Dear colleague,

The octupole moment you want for CH₄ is, up to a normalisation fixed below, the symmetric traceless part of the third moment of a charge distribution. The projector that extracts this part can be built at any rank from the following premises.

## Premises and notation

Space is three-dimensional and Euclidean. Tensors have real components in an orthonormal Cartesian frame, upper and lower indices mean the same, and repeated tensor indices are summed. A capital $L$ stands for the string $i_1\dots i_l$, so that

$$x_L=x_{i_1}\cdots x_{i_l},\qquad \partial_L=\partial_{i_1}\cdots\partial_{i_l}.$$

The contraction $A_LB_L$ over all $l$ indices is the scalar product of two tensors of rank $l$. I write $r=|\mathbf x|$ and $\mathbf n=\mathbf x/r$, and $\mathbf m$ is a second unit vector. The double factorial is $(2l-1)!!=1\cdot3\cdots(2l-1)$, with $(-1)!!=1$. The Legendre polynomials are defined by Rodrigues' formula,

$$P_l(\mu)=\frac{1}{2^l\,l!}\frac{d^l}{d\mu^l}(\mu^2-1)^l. \tag{1}$$

A tensor is *symmetric* if no permutation of its indices changes it, and *traceless* if the contraction of every pair of indices vanishes. I abbreviate the two properties together as STF, for symmetric and trace-free; scalars and vectors count as STF. The STF tensors of rank $l$ form a linear subspace, and I define the **natural projector** $\Pi$ as the orthogonal projector onto it. Angle brackets denote its action: $A^{\langle L\rangle}=(\Pi A)_L$. In particular, $n^{\langle L\rangle}$ is the projection of $n_{i_1}\cdots n_{i_l}$.

An orthogonal projector is self-adjoint and obeys $\Pi^2=\Pi$. You may therefore put the brackets on either factor of a scalar product, or on both:

$$A^{\langle L\rangle}B_L=A_LB^{\langle L\rangle}=A^{\langle L\rangle}B^{\langle L\rangle}. \tag{2}$$

## Two lemmas

Call a tensor a *delta term* if it is a Kronecker delta in two of its indices times any tensor in the remaining ones.

**Lemma 1.** If $A=T+D$, where $T$ is STF and $D$ is a sum of delta terms, then $A^{\langle L\rangle}=T_L$.

To prove this, contract a delta term with any STF tensor. The delta takes a trace of that tensor, so the result is zero. Every delta term is thus orthogonal to the STF subspace, and $\Pi D=0$. Since $\Pi T=T$, the statement follows.

**Lemma 2.** A symmetric tensor $S$ is determined by its polynomial $S(\mathbf y)=S_Ly_L$, and it is traceless precisely when this polynomial is harmonic.

Differentiating $l$ times with respect to $\mathbf y$ and using the symmetry gives $\partial_LS(\mathbf y)=l!\,S_L$, which recovers the tensor. For $l\ge2$, differentiating twice and contracting gives

$$\nabla^2S(\mathbf y)=l(l-1)\,S_{jji_3\dots i_l}\,y_{i_3}\cdots y_{i_l}. \tag{3}$$

Apart from the factor $l(l-1)$, the right side is the polynomial of the trace, which is itself a symmetric tensor. It vanishes identically precisely when that trace vanishes, and by symmetry all traces of $S$ are equal. For $l<2$ there is no trace, and the polynomial is harmonic.

## The projection of a power of a unit vector

By Lemma 1 it suffices to add delta terms to $n_L$ until the sum is STF. For $0\le k\le\lfloor l/2\rfloor$, let

$$B^{(k)}_L(\mathbf n)=\sum_{\text{distinct}}\delta_{i_1i_2}\cdots\delta_{i_{2k-1}i_{2k}}\,n_{i_{2k+1}}\cdots n_{i_l}.$$

The sum runs over the distinct ways of distributing the $l$ indices among $k$ deltas and $l-2k$ vectors, each way counted once. A permutation of the indices reorders the terms, so $B^{(k)}$ is symmetric.

Of the $l!$ orderings of the indices, those give the same product that differ by exchanges within a delta ($2^k$ possibilities), by permutations of the deltas ($k!$) or by permutations of the vectors ($(l-2k)!$). The number of terms is therefore

$$N_k=\frac{l!}{2^k\,k!\,(l-2k)!}. \tag{4}$$

Now take the trial tensor

$$T_L=\sum_{k=0}^{\lfloor l/2\rfloor}c_k\,B^{(k)}_L(\mathbf n),\qquad c_0=1.$$

It is symmetric and differs from $n_L$ by delta terms, so the remaining requirement is that it be traceless. Put $\rho=|\mathbf y|$ and $u=\mathbf n\cdot\mathbf y$. On contraction with $y_L$, each delta gives $\rho^2$ and each vector gives $u$. All $N_k$ terms of $B^{(k)}$ then contribute equally:

$$T(\mathbf y)=\sum_k c_kN_k\,\rho^{2k}u^{l-2k}. \tag{5}$$

To find the Laplacian we need

$$\nabla\rho^{2k}=2k\rho^{2k-2}\mathbf y,\qquad \nabla^2\rho^{2k}=2k(2k+1)\rho^{2k-2},$$

$$\nabla u^p=p\,u^{p-1}\mathbf n,\qquad \nabla^2u^p=p(p-1)u^{p-2}.$$

The first line uses $\nabla\cdot\mathbf y=3$, which is where the dimension of space enters, and the second uses $\mathbf n\cdot\mathbf n=1$. In the product rule the cross term is $2\nabla\rho^{2k}\cdot\nabla u^p=4kp\,\rho^{2k-2}u^p$, so

$$\nabla^2(\rho^{2k}u^p)=2k(2k+2p+1)\,\rho^{2k-2}u^p+p(p-1)\,\rho^{2k}u^{p-2}. \tag{6}$$

Set $p=l-2k$. The first term on the right vanishes for $k=0$. The second vanishes for $k=\lfloor l/2\rfloor$, where $p$ is 0 or 1. Hence $\nabla^2T$ is a combination of the products $\rho^{2k}u^{l-2k-2}$ with $0\le k<\lfloor l/2\rfloor$, and each receives one contribution from term $k$ of (5) and one from term $k+1$. The Laplacian vanishes if every such pair cancels:

$$c_kN_k\,(l-2k)(l-2k-1)+c_{k+1}N_{k+1}\,2(k+1)(2l-2k-1)=0.$$

From (4) we have $2(k+1)N_{k+1}=(l-2k)(l-2k-1)N_k$. This common factor is nonzero in the stated range of $k$, and dividing by it leaves

$$c_{k+1}=-\frac{c_k}{2l-2k-1}.$$

Starting from $c_0=1$, we obtain

$$c_k=\frac{(-1)^k}{(2l-1)(2l-3)\cdots(2l-2k+1)}=(-1)^k\frac{(2l-2k-1)!!}{(2l-1)!!}.$$

With these coefficients $T$ is traceless by Lemma 2, and it is the projection of $n_L$ by Lemma 1:

$$\boxed{\,n^{\langle L\rangle}=\sum_{k=0}^{\lfloor l/2\rfloor}(-1)^k\,\frac{(2l-2k-1)!!}{(2l-1)!!}\,B^{(k)}_L(\mathbf n)\,} \tag{7}$$

For ranks two, three and four this reads

$$n^{\langle ab\rangle}=n_an_b-\tfrac13\delta_{ab},$$

$$n^{\langle abc\rangle}=n_an_bn_c-\tfrac15(\delta_{ab}n_c+\delta_{ac}n_b+\delta_{bc}n_a),$$

$$n^{\langle abcd\rangle}=n_an_bn_cn_d-\tfrac17B^{(1)}_{abcd}+\tfrac1{35}(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}),$$

where $B^{(1)}_{abcd}$ contains the six products of the type $\delta_{ab}n_cn_d$.

## The projector on an arbitrary tensor

Multiply (7) by $r^l$. The left side becomes $x^{\langle L\rangle}$. In term $k$ on the right, the deltas multiply $r^{2k}$ times $l-2k$ components of $\mathbf x$, and this is the $k$-fold trace of $x_L$. The right side is thus a linear operation on $x_L$: take $k$ traces, attach $k$ deltas in all distinct ways, and sum with the weights $c_k$.

The tensors $x_L$ span all symmetric tensors, because a symmetric tensor orthogonal to every $x_L$ has a vanishing polynomial and is zero by Lemma 2. Two linear maps that agree on a spanning set are equal. For every symmetric $S$, therefore,

$$S^{\langle L\rangle}=\sum_kc_k\sum_{\text{distinct}}\delta_{i_1i_2}\cdots\delta_{i_{2k-1}i_{2k}}\,S_{i_{2k+1}\dots i_l\,j_1j_1\dots j_kj_k}. \tag{8}$$

If your tensor is not symmetric, first average it over all permutations of its indices and then apply (8). The part discarded by the averaging is orthogonal to every symmetric tensor, so $\Pi$ annihilates it.

We can now count the independent components. The symmetric tensors correspond to the homogeneous polynomials of degree $l$, a space of dimension $(l+1)(l+2)/2$. By (8), each is the sum of an STF tensor and a symmetric sum of delta terms, and these two parts are orthogonal. The polynomials of the second kind are the multiples of $\rho^2$, which correspond one to one to the homogeneous polynomials of degree $l-2$. The STF subspace consequently has dimension

$$\tfrac12(l+1)(l+2)-\tfrac12l(l-1)=2l+1.$$

Rotations preserve symmetry, tracelessness and the scalar product, so they commute with $\Pi$. On polynomials they are generated by the orbital angular momentum $\mathbf J=-i\,\mathbf y\times\nabla$, in units of $\hbar$, whose square is

$$\mathbf J^2=-\rho^2\nabla^2+(\mathbf y\cdot\nabla)(\mathbf y\cdot\nabla+1).$$

On the polynomial of an STF tensor the Laplacian gives zero, and $\mathbf y\cdot\nabla$ gives $l$ by Euler's theorem for homogeneous functions. Hence $\mathbf J^2=l(l+1)$. An irreducible multiplet with this eigenvalue has $2l+1$ members, so the STF tensors form a single multiplet: they are the Cartesian form of a spherical tensor of rank $l$.

## Contraction with a second direction

Put $\mathbf y=\mathbf m$ in (5), so that $\rho=1$ and $u=\mu=\mathbf n\cdot\mathbf m$. Inserting $c_k$ and $N_k$ gives

$$n^{\langle L\rangle}m_L=\frac{l!}{(2l-1)!!}\sum_k\frac{(-1)^k(2l-2k-1)!!}{2^k\,k!\,(l-2k)!}\,\mu^{l-2k}. \tag{9}$$

To identify the sum, expand $(\mu^2-1)^l$ in (1) by the binomial theorem and differentiate term by term. The powers $\mu^{2l-2k}$ with $2k>l$ drop out, and the rest give

$$P_l(\mu)=\frac1{2^l}\sum_{k=0}^{\lfloor l/2\rfloor}\frac{(-1)^k(2l-2k)!}{k!\,(l-k)!\,(l-2k)!}\,\mu^{l-2k}.$$

Separating the even and odd factors of the factorial in the numerator gives $(2l-2k)!=2^{l-k}(l-k)!\,(2l-2k-1)!!$. With this substitution $P_l(\mu)$ becomes the sum in (9), so

$$\boxed{\,n^{\langle L\rangle}m_L=n^{\langle L\rangle}m^{\langle L\rangle}=\frac{l!}{(2l-1)!!}\,P_l(\mathbf n\cdot\mathbf m)\,} \tag{10}$$

where the first equality is (2).

Write $(\mu^2-1)^l=(\mu-1)^l(\mu+1)^l$ in (1). At $\mu=1$ the surviving term is the one with all $l$ derivatives on the first factor, which gives $P_l(1)=1$. The squared norm of $n^{\langle L\rangle}$ is therefore $l!/(2l-1)!!$ for every direction. The Cauchy–Schwarz inequality applied to (10) then yields

$$|P_l(\mu)|\le1\qquad(-1\le\mu\le1). \tag{11}$$

## Derivatives of the inverse distance

Let $r>0$. I claim that

$$\partial_L\frac1r=(-1)^l(2l-1)!!\,\frac{x_L}{r^{2l+1}}+\text{delta terms}. \tag{12}$$

This holds for $l=0$, with no delta terms. Suppose it holds at rank $l$, and apply one more derivative $\partial_j$. Acting on the power of $r$, it gives

$$\partial_j\,r^{-2l-1}=-(2l+1)\,x_j\,r^{-2l-3},$$

which produces the leading term at rank $l+1$. Acting on a factor of $x_L$, it gives a Kronecker delta. Acting on an existing delta term, it leaves that delta in place. This proves (12) by induction.

The left side of (12) is symmetric, because partial derivatives of a smooth function commute. It is traceless, because each trace is a derivative of

$$\nabla^2\frac1r=-\partial_j\frac{x_j}{r^3}=-\frac3{r^3}+\frac3{r^3}=0.$$

By Lemma 1 it equals the projection of the leading term on the right. With $x^{\langle L\rangle}=r^ln^{\langle L\rangle}$ we obtain

$$\boxed{\,\partial_L\frac1r=(-1)^l\,(2l-1)!!\,\frac{n^{\langle L\rangle}}{r^{l+1}}\,}\qquad(r>0). \tag{13}$$

## Multipole moments

Consider static point charges $q_A$ at positions $\mathbf s_A=s_A\mathbf e_A$, with unit vectors $\mathbf e_A$, in vacuum. In SI units, and with the potential vanishing at infinity, Coulomb's law reads

$$\Phi(\mathbf x)=\frac1{4\pi\varepsilon_0}\sum_A\frac{q_A}{|\mathbf x-\mathbf s_A|}. \tag{14}$$

For one source point, Taylor's formula followed by (13) and (10) gives

$$\frac1{|\mathbf x-\mathbf s|}=\sum_{l=0}^\infty\frac{(-1)^l}{l!}\,s_L\,\partial_L\frac1r=\sum_{l=0}^\infty\frac{(2l-1)!!}{l!}\,\frac{s_L\,n^{\langle L\rangle}}{r^{l+1}}=\sum_{l=0}^\infty\frac{s^l}{r^{l+1}}P_l(\mathbf e\cdot\mathbf n).$$

With $t=s/r$ and $\cos\theta=\mathbf e\cdot\mathbf n$, the squared distance factorises as $r^2(1-te^{i\theta})(1-te^{-i\theta})$. Its inverse square root is analytic in the disc $|t|<1$, so the series converges to it for $s<r$.

By (2) the brackets can be moved from $\mathbf n$ to $\mathbf s$. I define the multipole moments as

$$M_L=\frac{(2l-1)!!}{l!}\sum_Aq_A\,s_A^{\langle L\rangle}. \tag{15}$$

For $r$ larger than every $s_A$ the potential is then $\Phi=\sum_l\Phi_l$, with

$$\Phi_l=\frac{M_Ln_L}{4\pi\varepsilon_0\,r^{l+1}},\qquad M_Ln_L=\sum_Aq_As_A^l\,P_l(\mathbf e_A\cdot\mathbf n). \tag{16}$$

By Lemma 1, delta terms in the raw moment $\sum_Aq_A(s_A)_L$ do not contribute to $\Phi_l$. At rank three the prefactor in (15) is $5/2$, and the octupole tensor is

$$\Omega_{abc}=\frac12\sum_Aq_A\left[5s_as_bs_c-s^2(\delta_{ab}s_c+\delta_{ac}s_b+\delta_{bc}s_a)\right]_A. \tag{17}$$

## A tetrahedral model of methane

As a model of the process gas CH₄, I assume a rigid regular tetrahedron of fixed orientation. It has a charge $-4q$ at the carbon site, taken as origin, and a charge $q$ at each hydrogen site $R\,\mathbf e_A$, where

$$\mathbf e_1=\frac{(1,1,1)}{\sqrt3},\quad\mathbf e_2=\frac{(1,-1,-1)}{\sqrt3},\quad\mathbf e_3=\frac{(-1,1,-1)}{\sqrt3},\quad\mathbf e_4=\frac{(-1,-1,1)}{\sqrt3}.$$

The central charge makes the model neutral and contributes nothing for $l\ge1$. For exponents with $\alpha+\beta+\gamma=l$, the four directions give

$$\sum_Ae_{Ax}^\alpha e_{Ay}^\beta e_{Az}^\gamma=3^{-l/2}\left[1+(-1)^{\beta+\gamma}+(-1)^{\alpha+\gamma}+(-1)^{\alpha+\beta}\right]. \tag{18}$$

The bracket is 4 when the three exponents have the same parity, and zero otherwise.

At rank one the parities are mixed, so the dipole moment vanishes. At rank two the raw moment is $\tfrac43qR^2\delta_{ab}$, a delta term, so the quadrupole moment vanishes too. At rank three the exponents $(1,1,1)$ survive. The raw moment then has six equal components $4qR^3/(3\sqrt3)$, with indices the permutations of $xyz$. No nonzero component has a repeated index, so the traces in (17) vanish and

$$\Omega\equiv\Omega_{xyz}=\frac{10}{3\sqrt3}\,qR^3,\qquad\Phi_3=\frac{6\,\Omega\,n_xn_yn_z}{4\pi\varepsilon_0\,r^4}. \tag{19}$$

This moment is independent of where you put the origin. A shift of origin adds to the raw third moment terms proportional to the total charge, to the dipole moment and to the raw second moment. The first two vanish, and the third gives delta terms, which $\Pi$ removes.

You can check (19) against the Legendre form in (16). Along a bond, $\mathbf n=\mathbf e_1$, the other three directions have $\mathbf e_A\cdot\mathbf n=-\tfrac13$, and $P_3(-\tfrac13)=\tfrac{11}{27}$. Thus

$$M_Ln_L=qR^3\left(1+3\cdot\tfrac{11}{27}\right)=\tfrac{20}9\,qR^3,$$

which equals the value $6\Omega/(3\sqrt3)=2\Omega/\sqrt3$ from (19).

For the next two ranks, define $\sigma_p=\sum_A(\mathbf e_A\cdot\mathbf n)^p$ and $w=n_x^4+n_y^4+n_z^4$. The multinomial theorem, together with (18) and $\mathbf n\cdot\mathbf n=1$, gives $\sigma_1=0$ and

$$\sigma_2=\frac43,\quad\sigma_3=\frac8{\sqrt3}\,n_xn_yn_z,\quad\sigma_4=\frac49(3-2w),\quad\sigma_5=\frac{80}{9\sqrt3}\,n_xn_yn_z.$$

Inserting $P_4=(35\mu^4-30\mu^2+3)/8$ and $P_5=(63\mu^5-70\mu^3+15\mu)/8$ into (16), and noting that $63\sigma_5=70\sigma_3$, we find

$$\Phi_4=\frac{qR^4}{4\pi\varepsilon_0\,r^5}\cdot\frac{35}9\left(\frac35-w\right),\qquad\Phi_5=0. \tag{20}$$

Now let $t=R/r<1$. By (11) and (16), each $\Phi_l$ with $l\ge1$ is at most $4|q|\,t^l/(4\pi\varepsilon_0r)$ in magnitude. Summing the geometric series from $l=6$ gives

$$|\Phi-\Phi_3-\Phi_4|\le\frac{4|q|}{4\pi\varepsilon_0\,r}\,\frac{t^6}{1-t}. \tag{21}$$

Since $\Phi_l$ changes by $(-1)^l$ under $\mathbf n\to-\mathbf n$, you can remove all even ranks by subtracting the potentials at two opposite points. With the points on a bond axis, define the estimate

$$\Omega_{\rm est}=\frac{\sqrt3}2\,4\pi\varepsilon_0\,r^4\,\frac{\Phi(r\mathbf e_1)-\Phi(-r\mathbf e_1)}2. \tag{22}$$

The rank-three term contributes $\Omega$, and the remainder comes from $l=7,9,\dots$ Bounding these terms in the same way and dividing by the rank-three term gives, for $q\ne0$,

$$\left|\frac{\Omega_{\rm est}}\Omega-1\right|\le\frac95\,\frac{t^4}{1-t^2}. \tag{23}$$

## Numerical illustration

I take an assumed bond length $R$ = 0.11 nm and an assumed hydrogen charge $q$ of 0.1 elementary charges. The numbers that follow belong to this model and are not measured properties of methane. Equation (19) gives

$\Omega$ = 4.10 × 10⁻⁵⁰ C m³,

which is 1.73 in units of the elementary charge times the cube of the Bohr radius.

At a distance $r$ = 0.5 nm from the carbon site, where $t$ = 0.22, the table compares (19) and (20) with the direct sum (14) over the five charges. All potentials are in mV.

| Direction $\mathbf n$ | $\Phi_3$ | $\Phi_4$ | $\Phi_3+\Phi_4$ | Direct sum |
|---|---|---|---|---|
| Along a bond, $\mathbf e_1$ | 6.815 | 0.700 | 7.514 | 7.577 |
| Opposite to it, $-\mathbf e_1$ | -6.815 | 0.700 | -6.115 | -6.074 |
| Along the $x$ axis | 0 | -1.049 | -1.049 | -1.020 |

The largest difference between the last two columns is 0.063 mV, within the bound of 0.17 mV from (21). If you insert the direct sums of the first two rows into (22), you recover the model's octupole moment with a relative error of 0.16 %, within the bound of 0.44 % from (23).

The polar angle $\vartheta$ in the figure turns $\mathbf n=(\sin\vartheta/\sqrt2,\ \sin\vartheta/\sqrt2,\ \cos\vartheta)$ from the positive to the negative $z$ axis, through $\mathbf e_1$ and $-\mathbf e_4$, at fixed $r$ = 0.5 nm and with the same $R$ and $q$. The octupole term $\Phi_3$ sets the shape of the potential, with a maximum along a bond and an equally deep minimum opposite to one. Adding $\Phi_4$ raises both extremes and lowers the potential on the $z$ axis, where $\Phi_3$ vanishes, so that you can hardly tell $\Phi_3+\Phi_4$ from the direct sum (14).

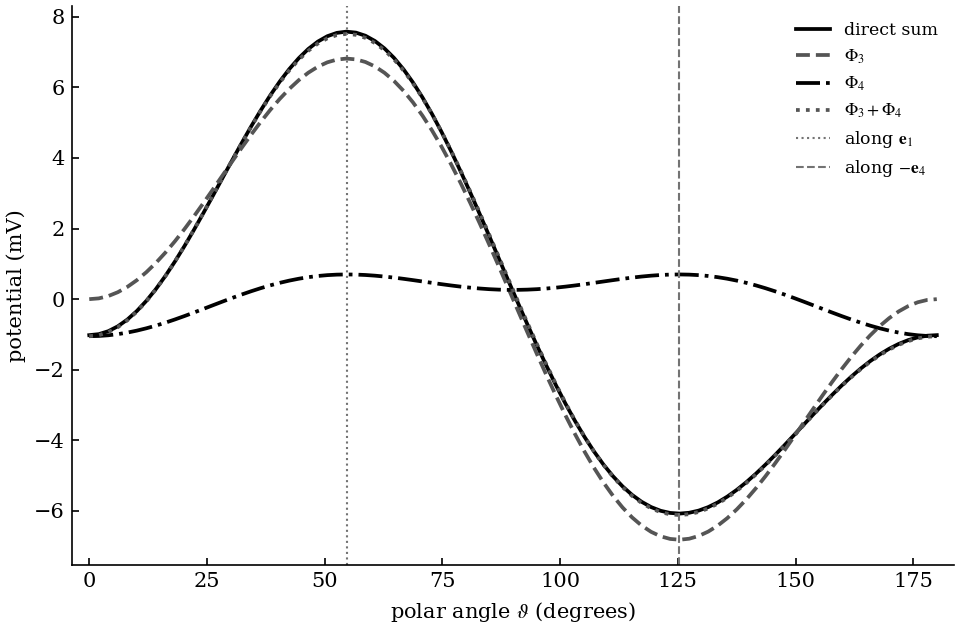

